# Löwdin's spin projector in product and ladder form

## Premises and statement

Consider $N$ electrons in a finite basis of at least $N$ spatial orbitals, each available with both spins, and set $\hbar=1$. The total spin has components $\hat S_x,\hat S_y,\hat S_z$, square $\hat S^2$ and ladder operators $\hat S_\pm=\hat S_x\pm i\hat S_y$. The Hamiltonian $\hat H$ is Hermitian and spin-free, so it commutes with all of these.

The state space splits into multiplets. A multiplet of spin $k$ has $2k+1$ states, with $\hat S^2$ eigenvalue $x_k=k(k+1)$ and $\hat S_z$ eigenvalues $M=-k,\dots,k$. The spin $k$ runs in unit steps from $k_0$ to $K=N/2$, where $k_0=0$ for even $N$ and $k_0=1/2$ for odd $N$. The states of a given $M$ form *sector* $M$.

A Slater determinant $\Phi$ with fixed numbers of up and down electrons lies in one sector, but it can mix several $k$ when the two spins occupy different spatial orbitals. The spin projector keeps the part with a chosen spin $S$ and deletes the rest. We derive three statements about it.

**Product form.** The operator

$$\hat O_S=\prod_{\substack{k=k_0\\k\ne S}}^{K}\frac{\hat S^2-k(k+1)}{S(S+1)-k(k+1)}\tag{1}$$

is Hermitian, is idempotent ($\hat O_S^2=\hat O_S$) and commutes with $\hat H$.

**Ladder form.** On sector $M$, with $|M|\le S$,

$$\hat O_S=(2S+1)\frac{(S+M)!}{(S-M)!}\sum_{\nu=0}^{K-S}\frac{(-1)^\nu\,\hat S_-^{\,S-M+\nu}\,\hat S_+^{\,S-M+\nu}}{\nu!\,(2S+\nu+1)!}.\tag{2}$$

**Projected energy.** If $\hat O_S\Phi\ne0$, the energy of the projected state is

$$E_S=\frac{\langle\Phi|\hat H\hat O_S|\Phi\rangle}{\langle\Phi|\hat O_S|\Phi\rangle}.\tag{3}$$

### A shared identity

Write $\hat L_n=\hat S_-^n\hat S_+^n$ and $p=S-M$. The spin commutation rules give $\hat S_-\hat S_+=\hat S^2-\hat S_z(\hat S_z+1)$. In $\hat L_{n+1}=\hat S_-^n(\hat S_-\hat S_+)\hat S_+^n$ applied to sector $M$, the bracket acts on sector $M+n$. There it equals $\hat S^2-x_{M+n}$, which commutes with $\hat S_-$. Induction from $\hat L_0=1$ gives

$$\hat L_n=\prod_{k=M}^{M+n-1}(\hat S^2-x_k)\quad\text{on sector }M.\tag{4}$$

Since no sector lies above $K$, $\hat L_n$ vanishes on sector $M$ for $n>K-M$.

Both derivations take $M\ge0$. Negative $M$ follows from their common result.

## Derivation 1: polynomial interpolation

This route builds a polynomial filter in $\hat S^2$ and then expands it in ladder operators.

### Step 1: build the filter

A polynomial $f(\hat S^2)$ multiplies each spin-$k$ state by $f(x_k)$. We therefore need $f(x_k)=\delta_{kS}$, meaning one for $k=S$ and zero for every other $k$. The nodes $x_k$ are distinct, because

$$x_S-x_k=(S-k)(S+k+1)\tag{5}$$

is nonzero for non-negative $k\ne S$. Lagrange's interpolation formula then gives

$$f(x)=\prod_{k\ne S}\frac{x-x_k}{x_S-x_k},$$

and substituting $\hat S^2$ for $x$ gives (1). Each factor deletes one unwanted spin and leaves spin $S$ unchanged.

### Step 2: read off the properties and the energy

A real polynomial in the Hermitian operator $\hat S^2$ is Hermitian. Its eigenvalues here are zero or one, each equal to its own square, so it is idempotent. It commutes with $\hat H$ because $\hat S^2$ does.

For $\Psi=\hat O_S\Phi$ these three properties give

$$\langle\Psi|\Psi\rangle=\langle\Phi|\hat O_S^2|\Phi\rangle=\langle\Phi|\hat O_S|\Phi\rangle,$$

$$\langle\Psi|\hat H|\Psi\rangle=\langle\Phi|\hat O_S\hat H\hat O_S|\Phi\rangle=\langle\Phi|\hat H\hat O_S|\Phi\rangle.$$

Their ratio is (3). For normalised $\Phi$, the denominator is the weight of spin $S$ in $\Phi$.

### Step 3: change to Newton's form

Sector $M$ contains no spin below $M$. The factors of (1) with $k<M$ can be dropped there: they equal one on the spin-$S$ part, and the remaining factors delete all other parts. What is left is the polynomial $f_M$ of degree $K-M$ that takes the values $\delta_{kS}$ at $x_M,\dots,x_K$.

The interpolating polynomial of this degree is unique, so it can also be written in Newton's form,

$$f_M(x)=\sum_{n=0}^{K-M}c_n\prod_{k=M}^{M+n-1}(x-x_k),$$

whose coefficients are the divided differences

$$c_n=\sum_{j=M}^{M+n}\frac{\delta_{jS}}{\prod_{k=M,\;k\ne j}^{M+n}(x_j-x_k)}.$$

By (4), Newton's basis polynomials become the operators $\hat L_n$ when $x$ is replaced by $\hat S^2$. Hence $\hat O_S=\sum_n c_n\hat L_n$ on sector $M$.

### Step 4: evaluate the coefficients

For $n<p$ the index $j$ does not reach $S$, so $c_n=0$. For $n=p+\nu$ the single term $j=S$ survives, and $k$ runs from $M$ to $S+\nu$, omitting $S$. Equation (5) splits the denominator into two products:

$$\prod_{k\ne S}(S-k)=(-1)^\nu\,p!\,\nu!,\qquad\prod_{k\ne S}(S+k+1)=\frac{(2S+\nu+1)!}{(2S+1)\,(S+M)!}.$$

In the first, the nodes below $S$ give $p!$ and those above give $(-1)^\nu\nu!$. The second is the run of integers from $S+M+1$ to $2S+\nu+1$ with $2S+1$ left out. Therefore

$$c_{p+\nu}=(2S+1)\frac{(S+M)!}{(S-M)!}\,\frac{(-1)^\nu}{\nu!\,(2S+\nu+1)!},\tag{6}$$

which is (2).

## Derivation 2: averaging over spin rotations

This route starts from a weighted average of rotations, reaches the ladder form by integration and recovers the product last.

### Step 1: define the average

An element $g$ of the spin rotation group SU(2), with Euler angles $\alpha,\beta,\gamma$, acts as

$$\hat R(g)=e^{-i\alpha\hat S_z}e^{-i\beta\hat S_y}e^{-i\gamma\hat S_z}.$$

Within a spin-$k$ multiplet its matrix is $D^k_{mm'}(g)=e^{-im\alpha}d^k_{mm'}(\beta)e^{-im'\gamma}$, where $d^k_{mm'}$ is Wigner's real rotation function. With the invariant measure $dg$ normalised to one, Schur's orthogonality theorem reads

$$\int dg\,D^S_{ab}(g)^*\,D^k_{mm'}(g)=\frac{\delta_{Sk}\,\delta_{am}\,\delta_{bm'}}{2S+1}.\tag{7}$$

Using the character $\chi_S=\sum_aD^S_{aa}$, define

$$\hat P_S=(2S+1)\int dg\,\chi_S(g)^*\,\hat R(g).$$

Setting $a=b$ in (7) and summing shows that $\hat P_S$ acts on a spin-$k$ multiplet as $\delta_{Sk}$ times the identity. It is thus idempotent and conserves $M$.

Taking the adjoint replaces $g$ by $g^{-1}$ in both $\chi_S^*$ and $\hat R$. The measure is unchanged by this replacement, so $\hat P_S$ is Hermitian. Every $\hat R(g)$ commutes with the spin-free $\hat H$, so $\hat P_S$ does too.

### Step 2: reduce to one angle

Let $\hat\Pi_M$ project onto sector $M$. Between two states of this sector the outer factors of $\hat R$ give the phase $e^{-iM(\alpha+\gamma)}$. The integrals over $\alpha$ and $\gamma$ then select the term $a=M$ of the character.

With $\xi=\sin^2(\beta/2)$, the remaining measure is $\tfrac12\sin\beta\,d\beta=d\xi$, so

$$\hat P_S\hat\Pi_M=(2S+1)\int_0^1d\xi\;d^S_{MM}\;\hat\Pi_Me^{-i\beta\hat S_y}\hat\Pi_M.\tag{8}$$

### Step 3: factor the rotation

For one electron and $0\le\beta<\pi$, put $C=\cos(\beta/2)$ and $\tau=\tan(\beta/2)$. In the basis (up, down), the rotation about $y$ factors as

$$\begin{pmatrix}C&-\tau C\\\tau C&C\end{pmatrix}=\begin{pmatrix}1&0\\\tau&1\end{pmatrix}\begin{pmatrix}C&0\\0&1/C\end{pmatrix}\begin{pmatrix}1&-\tau\\0&1\end{pmatrix}.$$

Applying this to each of the $N$ electrons gives

$$e^{-i\beta\hat S_y}=e^{\tau\hat S_-}\,C^{2\hat S_z}\,e^{-\tau\hat S_+}.$$

Expand both exponentials. A term returns to sector $M$ when its numbers of raising and lowering steps are the same number $n$, and its middle factor is then $C^{2(M+n)}$. Since $\tau^2C^2=\xi$ and $C^2=1-\xi$,

$$\hat\Pi_Me^{-i\beta\hat S_y}\hat\Pi_M=(1-\xi)^M\sum_{n=0}^{K-M}\frac{(-\xi)^n}{(n!)^2}\,\hat L_n\hat\Pi_M.\tag{9}$$

### Step 4: integrate

The diagonal Wigner function is $(1-\xi)^M$ times the Jacobi polynomial $P_p^{(0,2M)}(1-2\xi)$. Rodrigues' formula for that polynomial gives

$$d^S_{MM}=\frac{(1-\xi)^{-M}}{p!}\,\frac{d^p}{d\xi^p}\left[\xi^p(1-\xi)^{S+M}\right].$$

Inserting this and (9) into (8), the coefficient of $\hat L_n$ is

$$a_n=\frac{(2S+1)(-1)^n}{(n!)^2\,p!}\int_0^1\xi^n\,\frac{d^p}{d\xi^p}\left[\xi^p(1-\xi)^{S+M}\right]d\xi.$$

Integrate by parts $p$ times. The boundary terms vanish because, for $M\ge0$, the bracket has a zero of order at least $p$ at each end. For $n<p$ the derivatives annihilate $\xi^n$, so $a_n=0$. For $n=p+\nu$ the integral becomes Euler's beta integral:

$$(-1)^p\frac{n!}{\nu!}\int_0^1\xi^n(1-\xi)^{S+M}d\xi=(-1)^p\frac{(n!)^2\,(S+M)!}{\nu!\,(2S+\nu+1)!}.$$

The factors $(n!)^2$ cancel and $(-1)^{n+p}=(-1)^\nu$, leaving

$$a_{p+\nu}=(2S+1)\frac{(S+M)!}{(S-M)!}\,\frac{(-1)^\nu}{\nu!\,(2S+\nu+1)!}.$$

Thus $\hat P_S$ equals the ladder sum in (2).

### Step 5: recover the product and the energy

Take $M=k_0$, a sector that contains a member of every multiplet. By (4), the ladder sum is a polynomial $q(\hat S^2)$ of degree at most $K-k_0$. Equations (8) and (7) give its values:

$$q(x_k)=(2S+1)\int_0^1d^S_{MM}\,d^k_{MM}\,d\xi=\delta_{Sk}.$$

These values supply $K-k_0$ distinct roots. By the factor theorem, $q(x)$ is a constant times $\prod_{k\ne S}(x-x_k)$, and $q(x_S)=1$ fixes the constant to that in (1). Both $\hat P_S$ and $q(\hat S^2)$ take a single value on a whole multiplet, so $\hat P_S=\hat O_S$ in every sector.

The properties from Step 1 give $\hat P_S^\dagger\hat H\hat P_S=\hat H\hat P_S$ and $\hat P_S^\dagger\hat P_S=\hat P_S$, which proves (3). With (8), it becomes

$$E_S=\frac{\int_0^1d^S_{MM}\,\langle\Phi|\hat He^{-i\beta\hat S_y}|\Phi\rangle\,d\xi}{\int_0^1d^S_{MM}\,\langle\Phi|e^{-i\beta\hat S_y}|\Phi\rangle\,d\xi}.$$

## Extension to negative M

Call the right side of (2) $\hat F_M$, and let $0<m\le S$. Comparing terms gives

$$\hat F_{-m}=\left[\frac{(S-m)!}{(S+m)!}\right]^2\hat S_-^{2m}\,\hat F_m\,\hat S_+^{2m}.$$

On sector $-m$, the inner $\hat F_m$ acts on sector $m$, where it equals $\hat O_S$. Since $\hat O_S$ commutes with $\hat S_\pm$, the operator product is $\hat L_{2m}\hat O_S$. By (4) and (5), $\hat L_{2m}$ equals $[(S+m)!/(S-m)!]^2$ on spin $S$, which cancels the prefactor. Equation (2) therefore holds for all $|M|\le S$.

## Example: the doublet of three dangling bonds

Model a row of three dangling bonds on a semiconductor surface by three orthonormal site orbitals of zero energy, holding three electrons. Neighbouring sites are coupled by a hopping element $-t$, and each doubly occupied site costs an energy $U$. We assume the model parameters $t$ = 0.1 eV and $U$ = 0.4 eV.

The possible spins are $1/2$ (doublet) and $3/2$ (quartet). For $S=M=1/2$, forms (1) and (2) read

$$\hat O_{1/2}=\frac{\tfrac{15}{4}-\hat S^2}{3}=1-\frac{\hat S_-\hat S_+}{3}.$$

Define orbitals by their amplitudes on the three sites, with a spin polarisation parameter $0\le w\le1$:

$$\phi_\pm=\left(\frac{\sqrt{1\pm w}}{2},\ \sqrt{\frac{1\mp w}{2}},\ \frac{\sqrt{1\pm w}}{2}\right),\qquad\phi_0=\frac{(1,0,-1)}{\sqrt2}.$$

Let $\Phi$ have up electrons in $\phi_+$ and $\phi_0$ and a down electron in $\phi_-$. The orbital $\phi_0$ is orthogonal to the other two, whose overlap is $\sqrt{1-w^2}$.

**Weight from the ladder form.** The state $\hat S_+\Phi$ is the all-up determinant of the three orbitals. Its squared norm is the determinant of their overlap matrix, $w^2$. The doublet weight is therefore

$$W=\langle\Phi|\hat O_{1/2}|\Phi\rangle=1-\frac{w^2}{3}.$$

**Weight from the rotation average.** The determinant of overlaps between the original and rotated spin orbitals is $\sqrt{1-\xi}\,(1-\xi w^2)$, and $d^{1/2}_{1/2,1/2}=\sqrt{1-\xi}$. Equation (8) gives the same weight:

$$W=2\int_0^1(1-\xi)(1-\xi w^2)\,d\xi=1-\frac{w^2}{3}.$$

**Energy.** Each of $\phi_\pm$ has hopping energy $-\sqrt2\,t\sqrt{1-w^2}$, and $\phi_0$ has none. The up and down occupations are $(3+w)/4$ and $(1-w)/4$ on each end site, and $(1-w)/2$ and $(1+w)/2$ in the centre. Adding $U$ times their product on each site gives

$$E_\Phi=-2\sqrt2\,t\sqrt{1-w^2}+\frac U8\,(5-2w-3w^2).$$

Its minimum satisfies $8\sqrt2\,t\,w=U(1+3w)\sqrt{1-w^2}$. This condition also makes the occupied orbitals eigenvectors of their Fock operators, which consist of the hopping plus $U$ times the opposite-spin occupation. It thus defines an unrestricted Hartree–Fock (UHF) solution.

In $\hat S_+\Phi$ each site holds one up electron, so hopping is blocked and no site is doubly occupied. Hence $\hat H\hat S_+\Phi=0$, the quartet has zero energy, and (3) becomes

$$E_{1/2}=\frac{E_\Phi}{1-w^2/3}.$$

The table compares the model's energies with the lowest eigenvalue of $\hat H$ among the nine states of sector $1/2$. That eigenvalue is negative, so it belongs to a doublet.

| State | $w$ | $W$ before projection | Energy (meV) |
|---|---|---|---|
| Restricted determinant | 0 | 1 | -32.8 |
| UHF determinant | 0.756 | 0.809 | -96.5 |
| Projected UHF determinant | 0.756 | 0.809 | -119.2 |
| $E_{1/2}$ minimised over $w$ | 0.826 | 0.772 | -122.2 |
| Lowest eigenvalue | – | – | -123.6 |

Projection removes 84 percent of the gap between the UHF energy and the lowest eigenvalue. Minimising after projection lowers the energy further, at a larger $w$.

The energy before projection, $E_\Phi$, and after it, $E_{1/2}$, is plotted against $w$ for $t$ = 0.1 eV and $U$ = 0.4 eV. The curves meet at $w=0$, where $\Phi$ is a pure doublet, and at $w=1$, where both vanish; in between, projection lowers the energy. It shifts the minimum from the UHF value $w$ = 0.756 to $w$ = 0.826, where $E_{1/2}$ lies only 1.5 meV above the lowest eigenvalue.

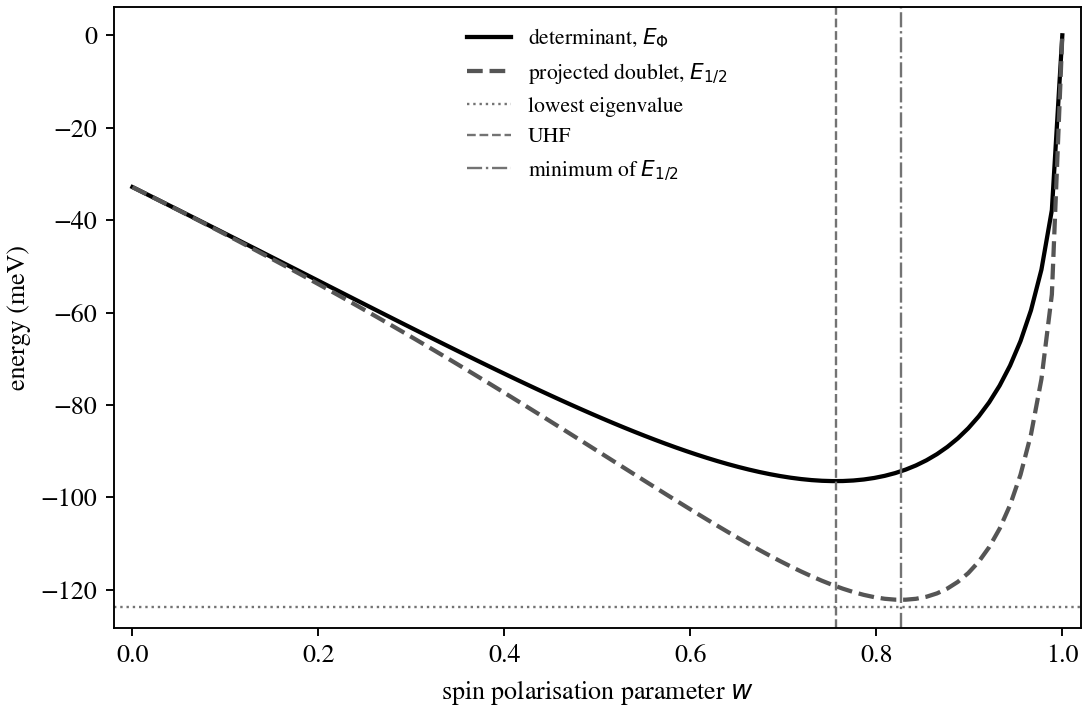

## What each route assumes

**Both routes** use a fixed, finite $N$ and the spin algebra behind (4). The ladder form requires a state of definite $M$ with $|M|\le S$, and the energy formula requires a nonzero weight of spin $S$. Neither route uses the determinant form of $\Phi$ or its self-consistency, so (3) holds for ground-state and excited-state mean-field solutions alike.

**The interpolation route** assumes a known, finite list of distinct eigenvalues of $\hat S^2$ and uses the uniqueness of the interpolating polynomial. It takes $M\ge0$, which keeps the nodes $x_M,\dots,x_K$ distinct. Its condition on the Hamiltonian is $[\hat H,\hat S^2]=0$, which remains true when a uniform Zeeman term proportional to $\hat S_z$ is added.

**The rotation route** assumes that all spins rotate together under SU(2), and uses Schur orthogonality and Rodrigues' formula. It needs $M\ge0$ for the integrations by parts. The upper limit $K$ plays no part in defining $\hat P_S$; it enters when the sum terminates and the roots are counted. The condition used on the Hamiltonian is $[\hat H,\hat R(g)]=0$ for every $g$, which implies the condition of the first route.

In both routes the equality of (1) and (2) is established without reference to $\hat H$. For a Hamiltonian that does not commute with $\hat O_S$, the two forms still hold, and the numerator of the projected energy is $\langle\Phi|\hat O_S\hat H\hat O_S|\Phi\rangle$.